PREDICTION INTERVAL OF A LINEAR SOFT SENSOR WITH LEVERAGE

PROBLEM

A soft sensor predicts the sheet resistance of an implanted layer from beam current and anneal temperature. It is a linear model with p fitted coefficients, trained on n measured wafers.

(a) Derive the interval that contains the measurement on a new wafer with probability 1 − α.
(b) Find the average leverage of the training wafers.
(c) Evaluate the interval for the nine-wafer data set given in part (c) of the solution.

PREMISES AND CONVENTIONS

A prime denotes the transpose, Iₙ is the n × n identity matrix, and ‖v‖² = v′v. The intercept counts as one of the p coefficients.

P1. The training measurements form the vector y = Xβ + ε. The n × p matrix X is fixed and known, has rank p, and n > p. Row i of X is xᵢ′.
P2. The errors are normal with mean zero and equal variance: ε ~ N(0, σ²Iₙ), with σ > 0 unknown.
P3. The new wafer has the known regressor vector x and the measured value y₀ = x′β + ε₀. Here ε₀ ~ N(0, σ²) is independent of ε.

Probabilities refer to repeated draws of both ε and ε₀, with X and x held fixed.

SOLUTION TO (a)

Step 1. The fitted coefficients.
For any vector v ≠ 0, rank p gives Xv ≠ 0, so v′X′Xv = ‖Xv‖² > 0. Hence X′X is invertible. Define

A = (X′X)⁻¹X′,  b = Ay.

Then X′(y − Xb) = X′y − X′y = 0. For any other coefficient vector c the cross term therefore vanishes, and

‖y − Xc‖² = ‖y − Xb‖² + ‖X(b − c)‖².

The minimum lies at c = b, so b is the least-squares estimate. Since AX is the p × p identity,

b = β + Aε.

Step 2. The prediction error.
The prediction is ŷ = x′b. Its error is

d = y₀ − ŷ = ε₀ − x′Aε.

This is a linear combination of independent normal variables, so it is normal with mean zero. The two terms are independent, so their variances add:

Var d = σ² + σ² x′AA′x.

Because AA′ = (X′X)⁻¹X′X(X′X)⁻¹ = (X′X)⁻¹,

Var d = σ²(1 + h),  h = x′(X′X)⁻¹x.

The number h is the leverage of the new wafer. The 1 comes from the error of the new measurement, and h comes from the error of the fitted coefficients.

Step 3. The residual sum of squares.
Let H = XA = X(X′X)⁻¹X′ and M = Iₙ − H. For any c, HXc = Xc. For any v orthogonal to the columns of X, X′v = 0 and so Hv = 0. Thus H is the orthogonal projection onto the p-dimensional column space of X, and M is the projection onto its orthogonal complement, which has dimension n − p.

Since MX = 0, the residual vector is e = y − Xb = My = Mε. Let the n − p columns of Q be an orthonormal basis of the complement. Then M = QQ′ and Q′Q is an identity matrix, so

SSE = e′e = ε′Mε = ‖Q′ε‖².

The vector Q′ε/σ is normal with mean zero and covariance Q′Q. Its n − p components are therefore independent standard normal variables, and

SSE/σ² ~ χ²(n − p).

The mean of this distribution is n − p, so s² = SSE/(n − p) is an unbiased estimate of σ².

Step 4. Independence of d and s.
The vectors Aε and Mε are jointly normal, with cross-covariance

σ²AM = σ²(A − AXA) = σ²(A − A) = 0.

Jointly normal vectors with zero cross-covariance are independent. Hence Aε is independent of s, which depends on Mε alone. By P3, ε₀ is independent of the pair (Aε, Mε). It follows that d is independent of s.

Step 5. The interval.
Form the ratio

τ = d / [s√(1 + h)] = {d / [σ√(1 + h)]} / √{(SSE/σ²)/(n − p)}.

The numerator is standard normal. The denominator is the square root of an independent χ² variable divided by its n − p degrees of freedom. This is the definition of Student's t distribution with n − p degrees of freedom, and the unknown σ has cancelled.

Let q be the upper α/2 point of that distribution. By symmetry, P(|τ| ≤ q) = 1 − α. Writing out |y₀ − ŷ| ≤ q s√(1 + h) gives

ŷ − q s√(1 + h) ≤ y₀ ≤ ŷ + q s√(1 + h)

with probability 1 − α. This is the required prediction interval.

SOLUTION TO (b)

The leverage of training wafer i is hᵢ = xᵢ′(X′X)⁻¹xᵢ, which is the i-th diagonal element of H. The trace is unchanged by cyclic permutation, so

Σhᵢ = tr[X(X′X)⁻¹X′] = tr[(X′X)⁻¹X′X] = p.

The average training leverage is p/n. Consequently, for new wafers spread equally over the n training settings, the prediction-error variance averages σ²(1 + p/n).

SOLUTION TO (c)

Data. The readings are exercise data for a model process, and premises P1 to P3 are assumed to hold for it. Beam current i and anneal temperature T are coded as

z₁ = (i − 10 mA)/(2 mA),  z₂ = (T − 1300 K)/(20 K).

The regressor vector is (1, z₁, z₂)′, so p = 3. Each combination of z₁ = −1, 0, 1 and z₂ = −1, 0, 1 was run once, so n = 9. The measured sheet resistances y, in Ω per square, are:

z₂ = −1:  134.6 (z₁ = −1),  123.1 (z₁ = 0),  114.4 (z₁ = 1)
z₂ = 0:  129.5 (z₁ = −1),  120.7 (z₁ = 0),  109.2 (z₁ = 1)
z₂ = 1:  126.3 (z₁ = −1),  116.9 (z₁ = 0),  105.4 (z₁ = 1)

The new wafer is run at i = 11 mA and T = 1320 K. The required probability is 1 − α = 0.95.

Fit. The columns of X are mutually orthogonal, with squared lengths 9, 6 and 6. Hence X′X = diag(9, 6, 6), and

b₀ = Σy/9 = 120.011
b₁ = Σz₁y/6 = -10.233
b₂ = Σz₂y/6 = -3.917

all in Ω per square. Orthogonality also gives

SSE = Σy² − 9b₀² − 6b₁² − 6b₂² = 3.601 (Ω per square)².

With n − p = 6 degrees of freedom, s = √(SSE/6) = 0.7747 Ω per square.

Leverage. The inverse of the diagonal matrix gives

h = 1/9 + (z₁² + z₂²)/6.

The four corner settings have leverage 4/9, the four edge settings 5/18 and the centre 1/9. Their sum is 3 and their average 1/3, in agreement with p/n.

For the new wafer z₁ = 0.50 and z₂ = 1.0. This gives h = 0.3194, which is below the training average, and √(1 + h) = 1.149.

The t point. For 6 degrees of freedom the density is proportional to (1 + u²/6)^(−7/2). Substitute u = √6 tan φ and then r = sin φ. The density element becomes proportional to cos⁵φ dφ = (1 − r²)² dr, with r between −1 and 1. Normalising over this range gives

P(|τ| ≤ q) = G(w) = (15w − 10w³ + 3w⁵)/8,  w = q/√(6 + q²).

Setting G(w) = 0.95 gives w = 0.70673, and therefore q = √6 w/√(1 − w²) = 2.447.

Interval. The prediction is

ŷ = b₀ + b₁z₁ + b₂z₂ = 110.98 Ω per square,

and the half-width is

q s√(1 + h) = 2.18 Ω per square.

The prediction interval for the new measurement runs from 108.80 to 113.16 Ω per square.

Effect of the leverage term. If h were left out, the half-width would be q s. The condition |d| ≤ q s is the same as |τ| ≤ q/√(1 + h) = 2.130. Inserting this value for q in G gives a coverage probability of 0.9228, which is below the required 0.95. The factor √(1 + h) restores the required coverage.

Beam current i is varied over the training range, from 8 to 12 mA, in the plot of the half-width q s√(1 + h), with the anneal temperature held at 1300 K or 1320 K and the probability at 0.95. Both curves are lowest at the central current of 10 mA and rise towards the ends of the range, and the curve for 1320 K is the higher one. Even at its minimum, each curve stays above the line q s, which leaves out the leverage.

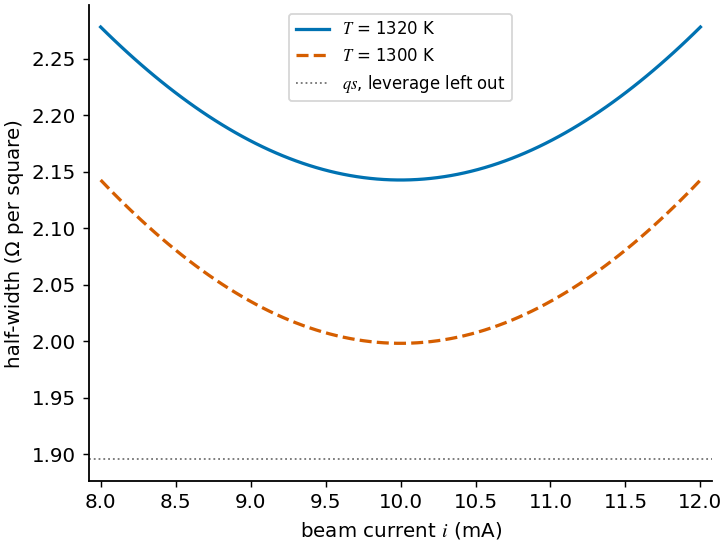

